STABILITY OF A CZOCHRALSKI PULL: RADIUS COUPLED TO MENISCUS HEIGHT

1. Premises and conventions

Geometry. The crystal is axisymmetric with radius R at the triple line. The interface is flat and lies at height h above the melt level. The melt level is held fixed, and the crystal rises relative to it at the constant pull rate v > 0. Heater settings are constant, so no controller acts.

Angle. α is the angle at the triple line between the downward vertical and the meniscus, counted positive when the meniscus leans outward. The growth angle α₀ is a constant: the newly formed crystal wall leans outward by α − α₀.

Meniscus. It is in hydrostatic equilibrium at every instant, so h, R and α obey one relation h = h(R,α). Subscripts denote partial derivatives. At the operating point h_R > 0 and h_α < 0.

Height. Small height errors obey

d(δh)/dt = A_hR δR + A_hh δh,   (1)

with constant real coefficients.

Stability. The state is called asymptotically stable when every solution of the linearised equations for δR and δh tends to zero as t → ∞.

Claim. The cylindrical crystal is asymptotically stable exactly when

A_hh < −v h_R/|h_α|   and   A_hR > h_R |A_hh|.   (2)

2. Radius equation

Let v_g be the growth rate, the length of crystal added per unit time. While the length v_g dt is added, the wall moves outward by v_g dt tan(α − α₀). Hence

dR/dt = v_g tan(α − α₀).   (3)

The interface rises with the crystal and descends by growth:

dh/dt = v − v_g.   (4)

A steady cylinder therefore has α = α₀ and v_g = v. Linearise (3) there. The change of v_g is multiplied by tan 0 = 0 and drops out. The derivative of the tangent at zero is 1. So

d(δR)/dt = v δα.   (5)

The meniscus relation gives δh = h_R δR + h_α δα. Since h_α = −|h_α| ≠ 0, it can be solved for the angle:

δα = (h_R δR − δh)/|h_α|.   (6)

Insert (6) in (5):

d(δR)/dt = A_RR δR + A_Rh δh,
A_RR = v h_R/|h_α| > 0,   A_Rh = −v/|h_α| < 0.   (7)

At fixed height a crystal that is too wide gets wider: capillarity alone destabilises the radius.

3. Stability of the pair

Equations (7) and (1) form a linear system with a real 2 × 2 matrix. Its trace and determinant are

τ = v h_R/|h_α| + A_hh,   (8)

D = A_RR A_hh − A_Rh A_hR = (v/|h_α|)(A_hR + h_R A_hh).   (9)

The eigenvalues solve λ² − τλ + D = 0:

λ = τ/2 ± √(τ²/4 − D).   (10)

All solutions decay exactly when both eigenvalues have negative real parts. This is equivalent to τ < 0 and D > 0:

• Let τ < 0 and D > 0. If the eigenvalues are real, their product D is positive, so they share a sign, and their sum τ makes that sign negative. If they are complex, both have real part τ/2 < 0.

• Let both real parts be negative. Their sum τ is then negative. The product D is either a product of two negative numbers or |λ|² of a conjugate pair, hence positive.

By (8), τ < 0 is the first inequality in (2). It implies A_hh < 0, so A_hh = −|A_hh|. Because v/|h_α| > 0, D > 0 in (9) then reads A_hR > h_R |A_hh|, the second inequality. This proves (2).

Meaning of the second inequality. Take a crystal that is too wide, δR > 0, with its angle still correct, so that δh = h_R δR by (6). Equation (1) gives

d(δh)/dt = (A_hR + h_R A_hh) δR > 0.

At this instant d(δR)/dt = 0, so the height rises above the value that keeps α = α₀. By (6) the angle falls below α₀, and by (5) the crystal starts to narrow.

If A_hR = 0, the second inequality would need 0 > h_R |A_hh|, which is impossible. A height that relaxes without responding to the radius cannot stabilise the cylinder.

4. Meniscus relation for a small crystal

Let θ be the angle of the meniscus from the downward vertical at height z, and r its radius there. With arc length ℓ measured upward, dr/dℓ = −sin θ and dz/dℓ = cos θ. The unit normal pointing into the gas has components (cos θ, sin θ) along r and z. Its divergence is dθ/dℓ + cos θ/r, and dθ/dℓ = d(sin θ)/dz.

The melt pressure minus the gas pressure is −ρgz, with ρ the melt density, g the acceleration of gravity and z = 0 at the melt level. The Young–Laplace law equates this to γ times the divergence, γ being the surface tension. With a² = 2γ/(ρg),

−d(sin θ)/dz = 2z/a² + cos θ/r.   (11)

The bath is wide: θ → π/2 and r → ∞ as z → 0. Integration from 0 to h gives

1 − sin α = h²/a² + ∫₀ʰ (cos θ/r) dz.   (12)

Closure premise: the mean of cos θ/r over the height equals the mean of its end values, 0 at the bath and cos α/R at the triple line. Then

h²/a² + h cos α/(2R) = 1 − sin α,   (13)

whose positive root is

h = −a² cos α/(4R) + √[(a² cos α/(4R))² + a²(1 − sin α)].   (14)

Differentiate (13) implicitly. With S = 2h/a² + cos α/(2R) > 0,

h_R = h cos α/(2R² S),
h_α = −[cos α − h sin α/(2R)]/S.   (15)

For 0 < α < π/2, h_R is positive. h_α is negative when tan α < 2R/h.

5. Height coefficients from the heat balance

Let Λ be the latent heat per volume of crystal, k the melt conductivity and ΔT the fixed temperature drop through the melt column of height h. Heat reaches the interface from below with flux density kΔT/h. The crystal above draws off a fixed total heat flow Q, spread evenly over the interface. Side losses of the melt column are left out of the model. The interface balance is

Λ v_g = Q/(πR²) − kΔT/h.   (16)

Define u = kΔT/(Λh), the melt heat flux expressed as a growth rate. The steady state v_g = v fixes Q/(πR²) = Λ(v + u). From (4), A_hR = −∂v_g/∂R and A_hh = −∂v_g/∂h, so

A_hR = 2(v + u)/R,   A_hh = −u/h.   (17)

A wider crystal draws less heat per area, grows more slowly and lifts its interface. A higher interface receives less heat from the melt, grows faster and comes down again.

In this model the second inequality in (2) holds for every ΔT > 0. Since S > cos α/(2R), (15) gives h_R/h < 1/R, and therefore

A_hR − h_R |A_hh| > 2(v + u)/R − u/R = (2v + u)/R > 0.

The first inequality, u/h > v h_R/|h_α|, becomes a lower bound on the temperature drop:

ΔT > ΔT_c = Λ v h² h_R/(k |h_α|).   (18)

6. Numerical illustration

Take a model laboratory pull of the silicon kind, with crystal diameter 25 mm and pull rate 0.015 mm/s. The assumed parameters are:

capillary length a = 7.5 mm
growth angle α₀ = 0.2 rad
melt conductivity k = 60 W/(m K)
latent heat Λ = 4200 J/cm³
temperature drop ΔT = 10 K

The results below belong to this model.

Meniscus. Equation (14) gives h = 5.70 mm. The azimuthal term h cos α₀/(2R) supplies 27.9 percent of the right-hand side of (13). Without that term the height would be a√(1 − sin α₀) = 6.71 mm. From (15), h_R = 0.0739 and |h_α| = 3.86 mm/rad.

Heat balance. The melt flux corresponds to u = 0.0251 mm/s. The four coefficients are

A_RR = 2.87 × 10⁻⁴ s⁻¹
A_Rh = −0.00388 s⁻¹
A_hR = 0.00641 s⁻¹
A_hh = −0.00440 s⁻¹

First inequality: A_hh = −0.00440 s⁻¹ lies below −v h_R/|h_α| = −2.87 × 10⁻⁴ s⁻¹.

Second inequality: A_hR = 0.00641 s⁻¹ lies above h_R |A_hh| = 3.25 × 10⁻⁴ s⁻¹.

Both hold, so the model cylinder is asymptotically stable. Here τ²/4 < D, so (10) gives a complex pair and the errors oscillate while they decay. The decay time is 2/|τ| = 487 s, and the period is 2π/√(D − τ²/4) = 1430 s.

The bound (18) is ΔT_c = 0.653 K. The assumed drop of 10 K exceeds it; a drop below ΔT_c would make τ positive and the oscillation or drift of the radius would grow.

The bound (18) separates decaying from growing radius errors, as the figure shows by plotting δR(t)/δR(0) for three temperature drops, with a diameter of 25 mm, a pull rate of 0.015 mm/s and the other parameters as above. Each curve starts with the angle still correct, δh = h_R δR. For the two drops above ΔT_c the oscillation dies out, faster at the larger drop, while for the drop below ΔT_c its amplitude grows.

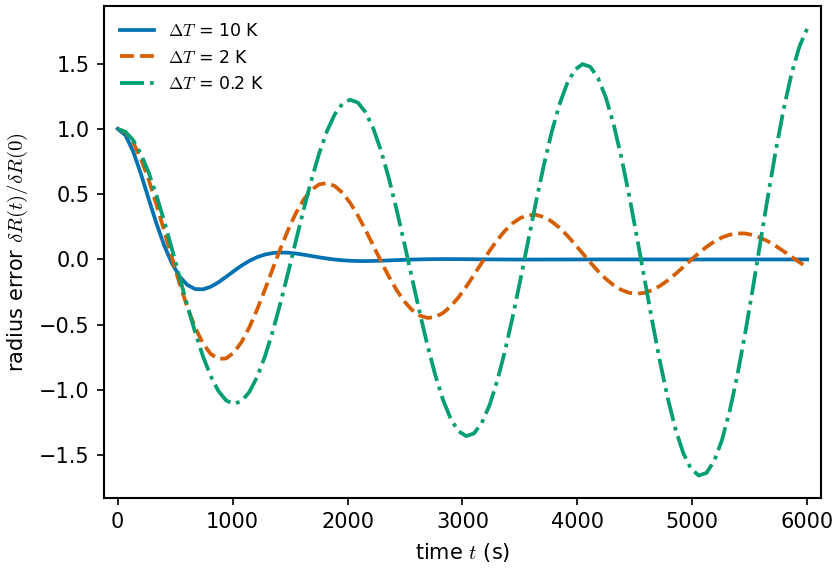

